\section*{Conventions}

Formulas use $\hbar=1$, so energies and angular frequencies share a unit; $\hbar$ returns where a time is given in seconds. The electrons do not interact, and their Hamiltonian is
\begin{equation}
H=\sum_j e_j\,c_j^\dagger c_j ,\qquad \{c_j,c_l^\dagger\}=\delta_{jl},\qquad \{c_j,c_l\}=0 .
\label{eq:H}
\end{equation}
The spectrum is discrete and no level lies at the chemical potential $\mu$. In the ground state $|\Phi\rangle$ every level below $\mu$ is filled ($n_j=1$) and every level above it is empty ($n_j=0$). The index refers to one spin component, and $H$ is the same for both spins. Energies are absolute: operators evolve with $H$, not with $H-\mu N$. The propagator and its Fourier transform are
\begin{equation}
iG_{jl}(t)=\langle\Phi|T\,c_j(t)c_l^\dagger(0)|\Phi\rangle ,\qquad
G(\omega)=\int_{-\infty}^{\infty}\!dt\,e^{i\omega t}G(t).
\label{eq:def}
\end{equation}
$T$ puts the later operator on the left and adds a minus sign when this exchanges the two. The symbol $\eta$ is a positive energy that goes to zero at the end of a calculation; $i0$ is short for $i\eta$ in that limit.

\section*{Problem 1: How does an operator move?}

Find $c_j(t)=e^{iHt}c_je^{-iHt}$.

\textbf{Predict first.} Removing an electron from level $j$ lowers the energy by $e_j$. Which phase should $c_j$ acquire?

\textbf{Solution.} Terms of $H$ with $l\neq j$ commute with $c_j$, because $c_j$ passes two operators and the two signs cancel. For the remaining term, $c_jc_j=0$ gives
\begin{equation}
[c_j,H]=e_j\,(c_jc_j^\dagger c_j-c_j^\dagger c_jc_j)=e_j\,(1-c_j^\dagger c_j)c_j=e_jc_j .
\end{equation}
The Heisenberg equation is then $i\,dc_j/dt=[c_j(t),H]=e_jc_j(t)$, with the solution
\begin{equation}
c_j(t)=e^{-ie_jt}c_j .
\label{eq:move}
\end{equation}
The phase is the same whether the level is filled or empty. Occupation must therefore enter through the state $|\Phi\rangle$.

\section*{Problem 2: The propagator in time}

Evaluate $G_{jl}(t)$ for both signs of $t$.

\textbf{Predict first.} For $t>0$ an electron is added first and removed later. Can this happen in a filled level? What replaces it for $t<0$?

\textbf{Solution.} If $c_l^\dagger$ changes the occupation of level $l$, then $c_j$ has to restore it for the overlap with $\langle\Phi|$ to survive. Hence $G_{jl}=\delta_{jl}G_j$. For $t>0$, equation \eqref{eq:move} gives
\begin{equation}
iG_j(t)=e^{-ie_jt}\langle c_jc_j^\dagger\rangle=(1-n_j)e^{-ie_jt}.
\end{equation}
For $t<0$ the creation operator is the later one, and the exchange brings a minus sign:
\begin{equation}
iG_j(t)=-e^{-ie_jt}\langle c_j^\dagger c_j\rangle=-n_je^{-ie_jt}.
\end{equation}
Together,
\begin{equation}
iG_j(t)=e^{-ie_jt}\left[\theta(t)(1-n_j)-\theta(-t)\,n_j\right].
\label{eq:time}
\end{equation}
An empty level propagates an added electron forward in time. A filled level contributes at negative times, where an electron is removed first and put back later.

\textbf{Pause.} Does the jump at $t=0$ depend on $n_j$? From \eqref{eq:time}, $iG_j(0^+)-iG_j(0^-)=(1-n_j)+n_j=1$. Both kinds of level therefore obey
\begin{equation}
\left(i\frac{d}{dt}-e_j\right)G_j(t)=\delta(t).
\end{equation}
The differential equation does not contain the occupation; the side of $t=0$ on which $G_j$ vanishes does.

\section*{Problem 3: The propagator in frequency}

Transform \eqref{eq:time}, using a factor $e^{-\eta|t|}$ to make the integrals converge.

\textbf{Predict first.} Both cases will have a pole near $\omega=e_j$. Will the poles lie on the same side of the real axis?

\textbf{Solution.} For an empty level,
\begin{equation}
G_j(\omega)=-i\int_0^\infty\!dt\,e^{i(\omega-e_j)t-\eta t}
=\frac{-i}{\eta-i(\omega-e_j)}=\frac{1}{\omega-e_j+i\eta}.
\label{eq:particle}
\end{equation}
For a filled level, $G_j(t)=+i\,e^{-ie_jt}$ at negative times, so
\begin{equation}
G_j(\omega)=i\int_{-\infty}^0\!dt\,e^{i(\omega-e_j)t+\eta t}
=\frac{i}{\eta+i(\omega-e_j)}=\frac{1}{\omega-e_j-i\eta}.
\label{eq:hole}
\end{equation}
The empty level has its pole at $e_j-i\eta$, below the axis; the filled level has it at $e_j+i\eta$, above. Since empty means $e_j>\mu$ and filled means $e_j<\mu$, one formula covers both:
\begin{equation}
G_j(\omega)=\frac{1}{\omega-e_j+i0\,\mathrm{sgn}(e_j-\mu)} .
\label{eq:sgn}
\end{equation}

\section*{Problem 4: The filled Fermi sea}

Apply \eqref{eq:sgn} to free electrons in a periodic box of volume $V$, with $e_k=k^2/2m$. Then recover the electron density from the propagator.

\textbf{Predict first.} What takes the place of the comparison between $e_k$ and $\mu$?

\textbf{Solution.} The plane waves $e^{i\mathbf k\cdot\mathbf r}/\sqrt V$ diagonalise the kinetic energy, so $j$ becomes $\mathbf k$. The energy $e_k$ grows with $k$, and with $\mu=k_F^2/2m$ the filled states are those with $k<k_F$. Thus
\begin{equation}
G_0(k,\omega)=\frac{\theta(k-k_F)}{\omega-e_k+i0}+\frac{\theta(k_F-k)}{\omega-e_k-i0}.
\label{eq:sea}
\end{equation}
Equation \eqref{eq:time} gives $-iG_0(k,0^-)=n_k=\theta(k_F-k)$. Summing over both spins and letting the box grow, so that $\sum_{\mathbf k}\to V\int d^3k/(2\pi)^3$, yields
\begin{equation}
\frac NV=2\int_0^{k_F}\frac{4\pi k^2\,dk}{(2\pi)^3}=\frac{k_F^3}{3\pi^2}.
\end{equation}

\section*{Problem 5: Any one-body Hamiltonian}

Let $h$ be a Hermitian one-body Hamiltonian with orthonormal, complete orbitals, $h\phi_j=e_j\phi_j$. Find the propagator between positions, or between sites, $x$ and $x'$.

\textbf{Predict first.} The propagator is diagonal in $j$. How many orbital factors will each term carry, and which one is conjugated?

\textbf{Solution.} The field operator is $\psi(x)=\sum_j\phi_j(x)c_j$. One factor $\phi_j(x)$ comes from $\psi(x)$ and one factor $\phi_l^*(x')$ from $\psi^\dagger(x')$. With $G_{jl}=\delta_{jl}G_j$ the double sum becomes a single one:
\begin{equation}
G_0(x,x';\omega)=\sum_j\frac{\phi_j(x)\,\phi_j^*(x')}{\omega-e_j+i0\,\mathrm{sgn}(e_j-\mu)} .
\label{eq:general}
\end{equation}
Plane waves turn this back into \eqref{eq:sea}. The premises were independent electrons, a ground state filled up to $\mu$, and no level at $\mu$.

\section*{Problem 6: Reading occupations without orbitals}

Define the resolvent $\mathcal G(z)=(z-h)^{-1}$ for complex $z$ away from the levels. Relate it to $G_0$, and obtain from it the one-spin density matrix
\begin{equation}
P(x,x')=\langle\psi^\dagger(x')\psi(x)\rangle=\sum_j n_j\phi_j(x)\phi_j^*(x').
\end{equation}

\textbf{Predict first.} Filled and empty levels lie on opposite sides of $\mu$. Along which line in the complex plane could an integral tell them apart without touching a pole?

\textbf{Solution.} In the orbital basis $\mathcal G(z)=\sum_j\phi_j\phi_j^*/(z-e_j)$. The infinitesimal in \eqref{eq:general} matters at $\omega=e_j$, where $\mathrm{sgn}(e_j-\mu)=\mathrm{sgn}(\omega-\mu)$. So for $\omega\neq\mu$
\begin{equation}
G_0(\omega)=\mathcal G\bigl(\omega+i0\,\mathrm{sgn}(\omega-\mu)\bigr).
\end{equation}
The propagator is the resolvent taken just above the axis for $\omega>\mu$ and just below it for $\omega<\mu$. The vertical line $z=\mu+iy$ separates the two groups of levels. With $d=e_j-\mu$, the part of the integrand odd in $y$ cancels between symmetric limits:
\begin{equation}
\int_{-Y}^{Y}\frac{dy}{2\pi}\,\frac{1}{iy-d}
=-\int_{-Y}^{Y}\frac{dy}{2\pi}\,\frac{d}{y^2+d^2}
=-\frac1\pi\arctan\frac Yd\;\longrightarrow\;-\frac12\,\mathrm{sgn}(d)
\end{equation}
as $Y\to\infty$. This equals $n_j-\frac12$. Multiplying by the orbitals and summing gives, for a finite set of sites $r,s$,
\begin{equation}
P_{rs}=\frac12\,\delta_{rs}+\int_{-\infty}^{\infty}\frac{dy}{2\pi}\,\mathcal G_{rs}(\mu+iy),
\label{eq:line}
\end{equation}
with symmetric limits understood.

\section*{Problem 7: Four orbitals in a row}

Take a model row of four dangling-bond orbitals on a silicon surface, with one orbital and one electron per site. Each site has energy $\alpha$, neighbours are coupled by $-\tau$, and the orbitals are orthonormal. The assumed coupling is $\tau=$ 0.2 eV. The H\"uckel model of the $\pi$ orbitals of butadiene, with Coulomb integral $\alpha$ and one resonance integral $\beta=-\tau$ for all three bonds, has the same matrix and the same four electrons. Formulas in $\alpha$ and $\tau$ therefore hold for both; values in eV and fs belong to the silicon model. Find the poles of $G_0$ and the propagator on end site 1.

\textbf{Predict first.} Four electrons with two spins fill how many orbitals? How many poles then lie above the real axis?

\textbf{Solution.} Try $\phi(r)\propto\sin r\vartheta$. Since $\sin(r-1)\vartheta+\sin(r+1)\vartheta=2\cos\vartheta\sin r\vartheta$, this solves the site equations if $\phi$ vanishes at the missing sites 0 and 5. Hence $\vartheta=j\pi/5$ and
\begin{equation}
e_j=\alpha-2\tau\cos\frac{j\pi}5,\qquad
\phi_j(r)=\sqrt{\frac25}\,\sin\frac{jr\pi}5,\qquad j=1,\dots,4 .
\label{eq:orb}
\end{equation}
The prefactor follows from $\sum_{r=1}^4\sin^2(jr\pi/5)=5/2$. Two orbitals are filled, and $\mu=\alpha$ lies in the gap. On site 1, equation \eqref{eq:general} becomes
\begin{equation}
G_{11}(\omega)=\sum_{j=1}^4\frac{w_j}{\omega-e_j+i0\,\mathrm{sgn}(e_j-\alpha)},\qquad w_j=\frac25\sin^2\frac{j\pi}5 .
\end{equation}

\begin{center}
\begin{tabular}{ccccc}
$j$ & $e_j-\alpha$ (eV) & $w_j$ & $n_j$ & pole \\ \hline
1 & −0.324 & 0.138 & 1 & above axis \\
2 & −0.124 & 0.362 & 1 & above axis \\
3 & 0.124 & 0.362 & 0 & below axis \\
4 & 0.324 & 0.138 & 0 & below axis
\end{tabular}
\end{center}

\textbf{Pause.} An electron is added to site 1 at $t=0$. Will the amplitude to find it there keep a constant modulus? Two empty levels contribute, so it beats:
\begin{equation}
|G_{11}(t)|=\left|w_3+w_4e^{-i(e_4-e_3)t/\hbar}\right|,\qquad t>0 .
\end{equation}
With $2\cos(\pi/5)=(\sqrt5+1)/2$ and $2\cos(2\pi/5)=(\sqrt5-1)/2$, the splitting is $e_4-e_3=\tau$. The modulus starts at $w_3+w_4=1/2$, the empty share of the site. It reaches its first minimum, $w_3-w_4=1/(2\sqrt5)=$ 0.224, at $t=\pi\hbar/\tau=$ 10.3 fs.

Time $t$ runs along the horizontal axis, and the curve shows $|G_{11}(t)|$ for the silicon model with $\tau=$ 0.2 eV held fixed. The modulus falls from 1/2 to the marked minimum and is back at 1/2 after $2\pi\hbar/\tau=$ 20.7 fs. It never reaches zero, because the weights $w_3$ and $w_4$ differ.

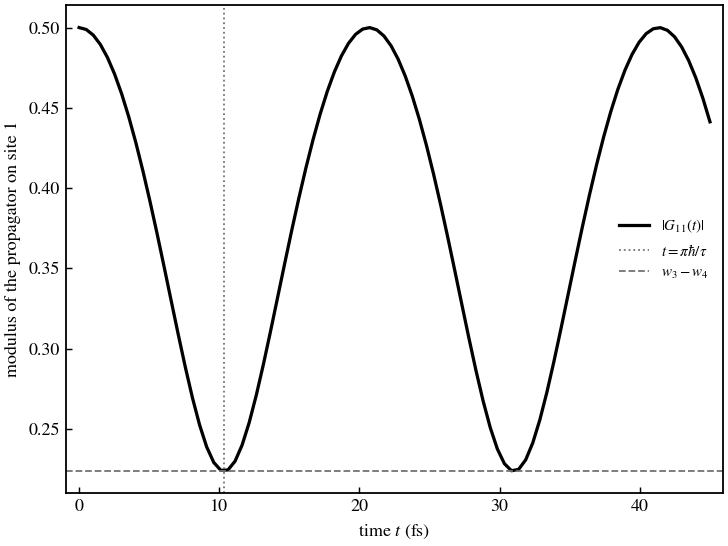

\section*{Problem 8: Bond orders from the propagator}

Find the site occupations and the bond orders $p_{rs}=2P_{rs}$ from \eqref{eq:line}, without using the orbitals.

\textbf{Predict first.} The three couplings are equal. Will the three bond orders be equal too?

\textbf{Solution.} Put $x=(z-\alpha)/\tau$. The matrix $z-h$ is $\tau$ times a matrix with $x$ on the diagonal and $1$ between neighbours. Its determinant, without the factor $\tau^4$, is $D(x)=x^4-3x^2+1$, and cofactors give
\begin{equation}
\tau\mathcal G_{11}=\frac{x^3-2x}{D},\quad
\tau\mathcal G_{22}=\frac{x^3-x}{D},\quad
\tau\mathcal G_{12}=\frac{1-x^2}{D},\quad
\tau\mathcal G_{23}=\frac{-x^2}{D}.
\label{eq:cof}
\end{equation}
On the vertical line $x=iy$, with $y$ now in units of $\tau$. The diagonal elements are odd in $y$ and integrate to zero, so $P_{11}=P_{22}=\frac12$. Mirror symmetry extends this to sites 3 and 4: each site holds one electron, counting both spins. For the bonds,
\begin{equation}
p_{12}=\frac1\pi\int_{-\infty}^{\infty}\!dy\,\frac{y^2+1}{y^4+3y^2+1},\qquad
p_{23}=\frac1\pi\int_{-\infty}^{\infty}\!dy\,\frac{y^2}{y^4+3y^2+1}.
\end{equation}

\textbf{Pause.} Which substitution simplifies the first integral? Divide numerator and denominator by $y^2$ and set $u=y-1/y$. Then $du=(1+1/y^2)\,dy$, the denominator is $u^2+5$, and the half line $y>0$ maps onto all real $u$:
\begin{equation}
p_{12}=\frac2\pi\int_{-\infty}^{\infty}\frac{du}{u^2+5}=\frac{2}{\sqrt5}.
\end{equation}
The substitution $y\to1/y$ shows that the terms $y^2$ and $1$ in the numerator contribute equally, so $p_{23}=p_{12}/2=1/\sqrt5$. By mirror symmetry $p_{34}=p_{12}$. The outer bond orders are 0.894 and the inner one is 0.447: equal couplings give unequal bonds, because the ends of the row have one neighbour each.

The total energy ties this result to the poles. The bond orders give
\begin{equation}
E=\sum_{rs}h_{rs}p_{sr}=4\alpha-2\tau(p_{12}+p_{23}+p_{34})=4\alpha-2\sqrt5\,\tau ,
\end{equation}
and the two filled levels in \eqref{eq:orb}, each counted twice, give the same: $2(e_1+e_2)=4\alpha-2\sqrt5\,\tau$. For the silicon model, $E-4\alpha=$ −0.894 eV.